# Separating spin–orbit from spin–spin in the zero-field splitting of a $\pi^2$ triplet (O₂)

## Question

I am modelling O₂ as two electrons in a degenerate $\pi$ shell outside closed shells, which gives the terms $X\,{}^3\Sigma^-$, $a\,{}^1\Delta$ and $b\,{}^1\Sigma^+$. In zero field the triplet splits into a level $X_0$ with $\Omega=0$ and, above it, a pair $X_1$ with $\Omega=\pm1$. I have three data, made for the exercise rather than measured, with independent errors of one standard deviation:

| Quantity | Value |
|---|---|
| Zero-field splitting $D$, from $X_0$ up to $X_1$ | (3.96 ± 0.01) cm⁻¹ |
| Wavenumber $\nu$ of the transition $b\to X_1$ | (13118 ± 2) cm⁻¹ |
| Magnetic-dipole emission rate $A$ for $b\to X_1$, both components summed | (0.087 ± 0.004) s⁻¹ |

If I use $D=\zeta^2/E$, with the singlet–triplet gap $E\approx\nu$, I get a spin–orbit constant $\zeta$ of about 228 cm⁻¹. But the spin–spin interaction splits the triplet too, and I don't see how to tell the two apart. Where does $\zeta^2/E$ come from, and what replaces it when $\zeta$ is not small? What do these data say about $\zeta$ and the spin–spin part, with error bars?

## Answer

Your two energies cannot separate the contributions, because three parameters enter them: $\zeta$, $E$ and a spin–spin constant $d$. The rate supplies the third equation, since it measures how much triplet the spin–orbit interaction has mixed into $b$. I will derive the three observables from the parameters, invert the relations in closed form, and then carry your errors through the inversion.

### 1. Premises and conventions

Energies are divided by $hc$ and quoted in cm⁻¹. Angular momenta are in units of $\hbar$, and electromagnetic formulas are in SI units.

- The nuclei are fixed on the $z$ axis. There is no vibration or rotation, so your data are read as purely electronic quantities.
- The state space consists of the six determinants of two electrons in the orbitals $\pi_\pm=f(\rho,z)\,e^{\pm i\varphi}$, which have $m=\pm1$. All terms share these orbitals.
- The electrostatic energies of the three terms are free parameters. The position of $a\,{}^1\Delta$ is therefore a separate unknown and gives no equation for the others.
- The spin–orbit interaction is a one-electron operator proportional to $\mathbf l\cdot\mathbf s$.
- The dipolar spin–spin interaction is included within the same six states.

The components $l_x$ and $l_y$ change $m$ by one unit, so they have no matrix elements within the $\pi$ shell. What remains of the spin–orbit operator is

$$H_{\rm so}=\zeta\,(l_{1z}s_{1z}+l_{2z}s_{2z}),$$

and I take $\zeta>0$. A single electron with $\omega=m+m_s$ has the energy $+\zeta/2$ for $|\omega|=3/2$ and $-\zeta/2$ for $|\omega|=1/2$. Thus $\zeta$ is the doublet splitting of one electron in this shell.

The splitting $D$ is positive when $X_1$ lies above $X_0$. In terms of an effective spin $\tilde S=1$ that labels the three $X$ states,

$$H_{\rm zfs}=D\left(\tilde S_z^2-\tfrac23\right)=\tfrac23\lambda\left(3\tilde S_z^2-2\right),\qquad D=2\lambda .$$

### 2. Which states mix

Every part of the Hamiltonian commutes with the total angular momentum about the axis, whose eigenvalue is $\Omega=\omega_1+\omega_2$. States of different $\Omega$ therefore do not mix. Write $[u,v]$ for the normalised determinant $\big(u(1)v(2)-v(1)u(2)\big)/\sqrt2$.

The determinants $[\pi_+\alpha,\pi_+\beta]$ and $[\pi_-\alpha,\pi_-\beta]$ have $\Omega=\pm2$ and form $a\,{}^1\Delta$. The determinants

$$|T_{+1}\rangle=[\pi_+\alpha,\pi_-\alpha],\qquad |T_{-1}\rangle=[\pi_+\beta,\pi_-\beta]$$

have $\Omega=\pm1$ and form $X_1$. Each of these four values of $\Omega$ occurs once, so the four determinants are eigenstates. Each has one electron at $+\zeta/2$ and one at $-\zeta/2$, so none is shifted by $H_{\rm so}$.

The remaining two determinants have $\Omega=0$:

$$\Phi_{3/2}=[\pi_+\alpha,\pi_-\beta],\qquad \Phi_{1/2}=[\pi_+\beta,\pi_-\alpha].$$

In the first, both electrons have $|\omega|=3/2$ and the spin–orbit energy is $+\zeta$. In the second, both have $|\omega|=1/2$ and it is $-\zeta$. The electrostatic eigenstates are their sum and difference:

$$|T_0\rangle=\frac{\Phi_{3/2}+\Phi_{1/2}}{\sqrt2}=\tfrac12(\pi_+\pi_--\pi_-\pi_+)(\alpha\beta+\beta\alpha),$$

$$|{}^1\Sigma\rangle=\frac{\Phi_{3/2}-\Phi_{1/2}}{\sqrt2}=\tfrac12(\pi_+\pi_-+\pi_-\pi_+)(\alpha\beta-\beta\alpha).$$

In each product the first factor belongs to electron 1. Reflection in the $xz$ plane exchanges $\pi_+$ and $\pi_-$, so the two orbital factors are $\Sigma^-$ and $\Sigma^+$ respectively. On the spins the reflection acts as $\alpha\to\beta$, $\beta\to-\alpha$, which reverses the sign of the triplet factor and leaves the singlet factor unchanged. Both complete states are therefore even and have the symmetry $\Omega=0^+$.

Applying $H_{\rm so}$ reverses the relative sign of the two determinants:

$$H_{\rm so}|T_0\rangle=\zeta\,|{}^1\Sigma\rangle,\qquad H_{\rm so}|{}^1\Sigma\rangle=\zeta\,|T_0\rangle .$$

The diagonal elements vanish, and the coupling element is $\zeta$.

The dipolar spin–spin operator is a tensor of rank 2 in the spins. By the triangle rule it has no matrix element between two singlets or between a singlet and a triplet. Within the triplet, the Wigner–Eckart theorem and axial symmetry reduce it to

$$H_{\rm ss}=d\left(S_z^2-\tfrac23\right),$$

with a constant $d$, treated here as a free parameter. It places $T_{\pm1}$ at the energy $d$ above $T_0$, in first order.

### 3. The splitting

Put the zero of energy at $T_0$, including its spin–spin shift $-2d/3$. Let $E$ be the energy of $|{}^1\Sigma\rangle$ on this scale before spin–orbit coupling, so that $E$ is the electrostatic gap plus $2d/3$. I take $E>0$. In the basis $T_0,\ {}^1\Sigma$ the $0^+$ block is

$$H_{0^+}=\begin{pmatrix}0&\zeta\\ \zeta&E\end{pmatrix}.$$

Its eigenvalues are $(E\mp G)/2$, where $G=\sqrt{E^2+4\zeta^2}$ is the distance between the two $0^+$ levels. The lower one is pushed down while $X_1$ stays at $d$, so

$$\boxed{D=d+D_{\rm so},\qquad D_{\rm so}=\sqrt{\frac{E^2}{4}+\zeta^2}-\frac E2 .}\tag{1}$$

Define a mixing angle between $0$ and $\pi/4$ by

$$E=G\cos2\theta,\qquad 2\zeta=G\sin2\theta .\tag{2}$$

Substitution in the matrix shows that the eigenvectors are

$$|X_0\rangle=\cos\theta\,|T_0\rangle-\sin\theta\,|{}^1\Sigma\rangle,\qquad |b\rangle=\sin\theta\,|T_0\rangle+\cos\theta\,|{}^1\Sigma\rangle .$$

Let $p=\sin^2\theta$ be the triplet weight in $b$, which equals the singlet weight in $X_0$. The eigenvalues are then $-Gp$ and $G(1-p)$, and your two energies are

$$D=d+Gp,\qquad \nu=G(1-p)-d .\tag{3}$$

**Light limit, $\zeta\ll E$.** The eigenvalue equation is $D_{\rm so}(D_{\rm so}+E)=\zeta^2$, or

$$\frac{\zeta^2}{E}=D_{\rm so}\left(1+\frac{D_{\rm so}}{E}\right).\tag{4}$$

So $\zeta^2/E$ exceeds $D_{\rm so}$ by the fraction $D_{\rm so}/E$, which is less than $\zeta^2/E^2$. In this limit $D=2\lambda\approx d+\zeta^2/E$, which is your formula with the spin–spin part added.

**The $\omega$–$\omega$ limit, $\zeta\gg E$.** Subtracting $\zeta-E/2$ from $D_{\rm so}$ gives

$$D_{\rm so}-\left(\zeta-\frac E2\right)=\frac{E^2/4}{\sqrt{E^2/4+\zeta^2}+\zeta}<\frac{E^2}{8\zeta}.$$

Hence $D_{\rm so}$ approaches $\zeta-E/2$ from above. At the same time $\theta\to\pi/4$ and $X_0\to\Phi_{1/2}$, the determinant with both electrons in the lower spin–orbitals. The limit is the mean energy of that determinant with its sign reversed: $-\zeta$ from spin–orbit coupling and $+E/2$ from being half singlet.

The table compares both limits with the full expression.

| $\zeta/E$ | $D_{\rm so}/E$ from (1) | $\zeta^2/E^2$ | $\zeta/E-1/2$ | $p$ |
|---|---|---|---|---|
| 1/10 | 0.00990 | 0.0100 | −0.400 | 0.00971 |
| 1 | 0.618 | 1 | 0.500 | 0.276 |
| 10 | 9.51 | 100 | 9.50 | 0.475 |

### 4. The rate measures the mixing

Adding the two equations (3) gives $G=\nu+D$, but leaves $p$ undetermined. For any $p$ between $0$ and $1/2$, equation (2) supplies an $E$ and a $\zeta$, and $d=D-Gp$ then reproduces both energies. A third observable has to fix $p$.

Take the magnetic moment to be $\boldsymbol\mu=-\mu_B(\mathbf L+g_e\mathbf S)$, with the free-electron value $g_e$ = 2.00232. In the dipole approximation and in first order in the radiation field, the spontaneous magnetic-dipole rate in free space is

$$A=\frac{\mu_0(2\pi c\nu)^3}{3\pi\hbar c^3}\sum_f\big|\langle f|\boldsymbol\mu|b\rangle\big|^2 ,$$

where $f$ runs over the two components of $X_1$.

The orbital moment contributes nothing, because $L_x$ and $L_y$ vanish within the six states and $L_z$ annihilates the $\Sigma$ states. The total spin annihilates the singlet, so the transition proceeds through the $T_0$ part of $b$, whose amplitude is $\sin\theta$. The spin-1 matrix elements are

$$\langle T_{\pm1}|S_x|T_0\rangle=\frac1{\sqrt2},\qquad \langle T_{\pm1}|S_y|T_0\rangle=\mp\frac{i}{\sqrt2},$$

and $S_z$ annihilates $T_0$. Two final states and two components give four squared elements of $1/2$ each, so the sum is $2g_e^2\mu_B^2\,p$. Therefore

$$A=C\nu^3p,\qquad C=\frac{16\pi^2\mu_0\,g_e^2\mu_B^2}{3\hbar}.\tag{5}$$

The constant $C$ = 2.163 × 10⁻¹⁰ cm³ s⁻¹ contains no parameter of the model, and in particular no integral over the function $f(\rho,z)$.

This is the whole magnetic-dipole decay of $b$ within the model. The transverse components of $\boldsymbol\mu$ change $\Omega$ by one unit and so reach neither $X_0$ nor $a$, and $\mu_z$ annihilates $b$.

### 5. The inversion

Equations (2), (3) and (5) can be solved in sequence:

$$G=\nu+D,\qquad p=\frac{A}{C\nu^3},$$

$$E=G(1-2p),\qquad \zeta=G\sqrt{p(1-p)},\qquad d=D-Gp .\tag{6}$$

A solution with $E>0$ and $\zeta>0$ exists if $0<A<C\nu^3/2$, and it is then unique. Reversing the sign of $\zeta$ would change none of the three observables, so that sign is a premise and is not inferred from the data.

Your numbers give $G$ = 13122 cm⁻¹ and $C\nu^3$ = 488.2 s⁻¹. The triplet weight in $b$ is $p$ = 1.78 × 10⁻⁴, inside the allowed range. Then

- $E$ = 13117.3 cm⁻¹,
- $\zeta$ = 175.1 cm⁻¹,
- $D_{\rm so}=Gp$ = 2.338 cm⁻¹,
- $d$ = 1.622 cm⁻¹.

Spin–orbit mixing accounts for 59 % of the splitting, and the first-order spin–spin part for the rest.

Your own estimate is the member of the family in section 4 that has $d=0$. In that case $p=D/G$ and $1-p=\nu/G$, so (6) gives $\zeta=\sqrt{D\nu}$, which is 30 % above the value just found. That choice would also require a rate $C\nu^3D/G$ = 0.147 s⁻¹, which lies 15 standard deviations above your datum.

The two contributions to the splitting, $D_{\rm so}$ and $d$, are plotted against $\zeta$ for this family, with $D$ = 3.96 cm⁻¹ and $\nu$ = 13118 cm⁻¹ held fixed. As $D_{\rm so}$ grows almost quadratically, $d$ falls by the same amount, so every $\zeta$ shown fits both energies equally well. The rate selects $\zeta$ = 175 cm⁻¹, whereas your estimate of 228 cm⁻¹ lies where $d$ passes through zero.

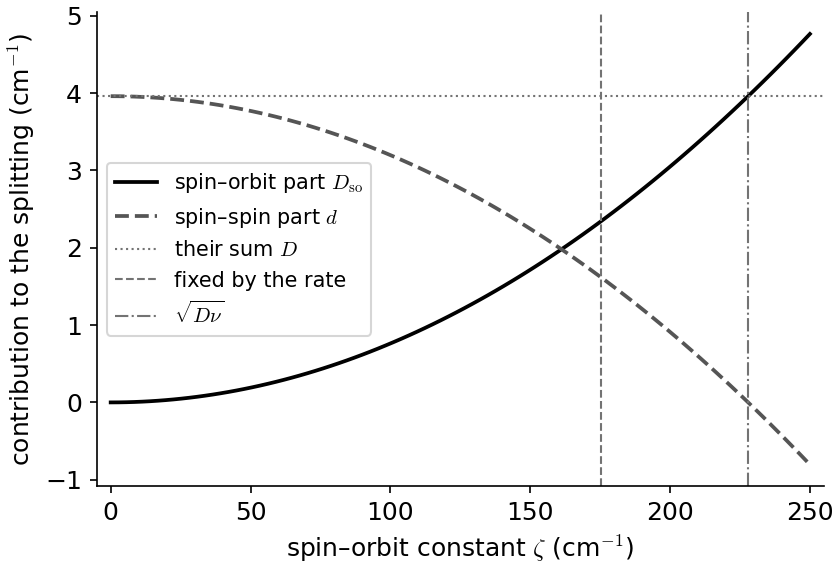

### 6. How the errors carry through

I linearise (6) about the solution. The two intermediate quantities vary as

$$\delta G=\delta\nu+\delta D,\qquad \frac{\delta p}{p}=\frac{\delta A}{A}-\frac{3\,\delta\nu}{\nu}.$$

For $\zeta$, take the logarithm of (6) and differentiate:

$$\frac{\delta\zeta}{\zeta}=\frac{\delta G}{G}+k\,\frac{\delta p}{p},\qquad k=\frac{1-2p}{2(1-p)} .$$

For the other two parameters, $\delta E=(1-2p)\,\delta G-2G\,\delta p$ and $\delta d=\delta D-p\,\delta G-G\,\delta p$. Collecting the terms belonging to each datum, and using $Gp=D_{\rm so}$, gives

$$\delta E=(1-2p)\,\delta D+\left(1-2p+\frac{6D_{\rm so}}{\nu}\right)\delta\nu-2D_{\rm so}\frac{\delta A}{A},$$

$$\delta\zeta=\frac{\zeta}{G}\,\delta D+\zeta\left(\frac1G-\frac{3k}{\nu}\right)\delta\nu+k\zeta\,\frac{\delta A}{A},\tag{7}$$

$$\delta d=(1-p)\,\delta D+\left(\frac{3D_{\rm so}}{\nu}-p\right)\delta\nu-D_{\rm so}\frac{\delta A}{A}.$$

Let $y_j$ be the shift of a parameter $y$ when datum $j$ is raised by one standard deviation. Because the errors of the data are independent,

$$\sigma_y^2=\sum_j y_j^2,\qquad \operatorname{cov}(y,y')=\sum_j y_j\,y'_j .$$

The shifts and their totals, all in cm⁻¹, are:

| Parameter | From $D$ | From $\nu$ | From $A$ | Total $\sigma$ |
|---|---|---|---|---|
| $E$ | 0.010 | 2.00 | −0.215 | 2.01 |
| $\zeta$ | 1.3 × 10⁻⁴ | −0.013 | 4.03 | 4.03 |
| $d$ | 0.010 | 7.1 × 10⁻⁴ | −0.108 | 0.108 |

The largest contribution to the error of $E$ comes from $\nu$, and the largest for $\zeta$ and $d$ comes from $A$. Since $k$ is close to $1/2$ here, the 4.6 % error of the rate becomes 2.3 % in $\zeta$. The constant $d$ is a difference and inherits the absolute error of $D_{\rm so}$, so its relative error is 6.7 %. The rate would have to be known to 0.43 % before it contributed as little to $\sigma_d$ as $D$ does.

To check the linearisation in the least precise datum, insert $A\pm\sigma_A$ directly in (6). The value of $\zeta$ then rises by 3.98 cm⁻¹ or falls by 4.07 cm⁻¹, against the linear estimate of 4.03 cm⁻¹. Both $E$ and $d$ are linear in $A$, so their entries in that column need no correction.

By (4), replacing $D_{\rm so}$ with $\zeta^2/E$ changes it by the fraction 1.8 × 10⁻⁴, less than a hundredth of the relative error of the rate. The light limit is thus adequate for these data, and the discrepancy in your estimate comes from leaving out $d$.

**The errors are correlated.** A larger rate raises $\zeta$ and lowers $d$, while their combined effect stays fixed by $D$. The correlation coefficient $\operatorname{cov}(\zeta,d)/(\sigma_\zeta\sigma_d)$ is -0.996. To see its effect, differentiate (1):

$$\delta D=\delta d+\frac{2\zeta}{G}\,\delta\zeta-p\,\delta E .$$

When (7) is inserted, the terms in $\delta A$ and $\delta\nu$ cancel and the coefficient of $\delta D$ is one. The full covariance therefore returns your original error of 0.01 cm⁻¹. Adding the three terms in quadrature, as if the parameters were independent, would give 0.15 cm⁻¹ instead.

**Stronger coupling changes the sensitivities.** At fixed $D$ and $\nu$, equations (7) read

$$\frac{\delta\zeta}{\zeta}=k\,\frac{\delta A}{A},\qquad \frac{\delta E}{E}=-\frac{2p}{1-2p}\,\frac{\delta A}{A}.$$

In the $\omega$–$\omega$ limit $k\to0$, because $\zeta\to G/2$ is then fixed by the energies, while the factor for $E$ diverges. At $\zeta/E=10$ the two factors have the magnitudes 0.048 and 19. At any coupling, the error that the rate causes in $d$ is smaller than $|d|$ if $\sigma_A/A<|d|/D_{\rm so}$.

### 7. A prediction for a fourth datum

Three data fix three parameters and leave no residual, so agreement with them does not test the model. The Zeeman effect provides a further observable. Project $-\boldsymbol\mu\cdot\mathbf B$ on the three $X$ states. The diagonal elements of $S_z$ in $X_1$ are unchanged by the mixing, while each element of $S_x$ or $S_y$ between $X_0$ and $X_1$ acquires the factor $\cos\theta$. Thus

$$H_Z=\frac{\mu_B}{hc}\left[g_\parallel B_z\tilde S_z+g_\perp\left(B_x\tilde S_x+B_y\tilde S_y\right)\right],$$

$$g_\parallel=g_e,\qquad g_\perp=g_e\sqrt{1-p}.$$

Like (5), this uses the restriction to six states, which removes $L_x$ and $L_y$. The model predicts $g_e-g_\perp$ = 1.78 × 10⁻⁴, with the standard deviation

$$\sigma_g=\frac{g_e\,\sigma_p}{2\sqrt{1-p}},\qquad \sigma_p=p\sqrt{\frac{\sigma_A^2}{A^2}+\frac{9\sigma_\nu^2}{\nu^2}},$$

which is 8.2 × 10⁻⁶. Conversely, $g_\perp$ could replace the rate through $p=1-g_\perp^2/g_e^2$, and it would need this same absolute precision to determine $p$ equally well.

### Result

For fixed nuclei, six $\pi^2$ states with common orbitals, a one-electron spin–orbit operator and linear error propagation, your exercise data give the model parameters

- $\zeta$ = (175 ± 4) cm⁻¹,
- $E$ = (13117 ± 2) cm⁻¹,
- $d$ = (1.62 ± 0.11) cm⁻¹.

The splitting $D=2\lambda$ = 3.96 cm⁻¹ consists of 2.34 cm⁻¹ from the mixing of the two $0^+$ states and 1.62 cm⁻¹ from the spin–spin interaction.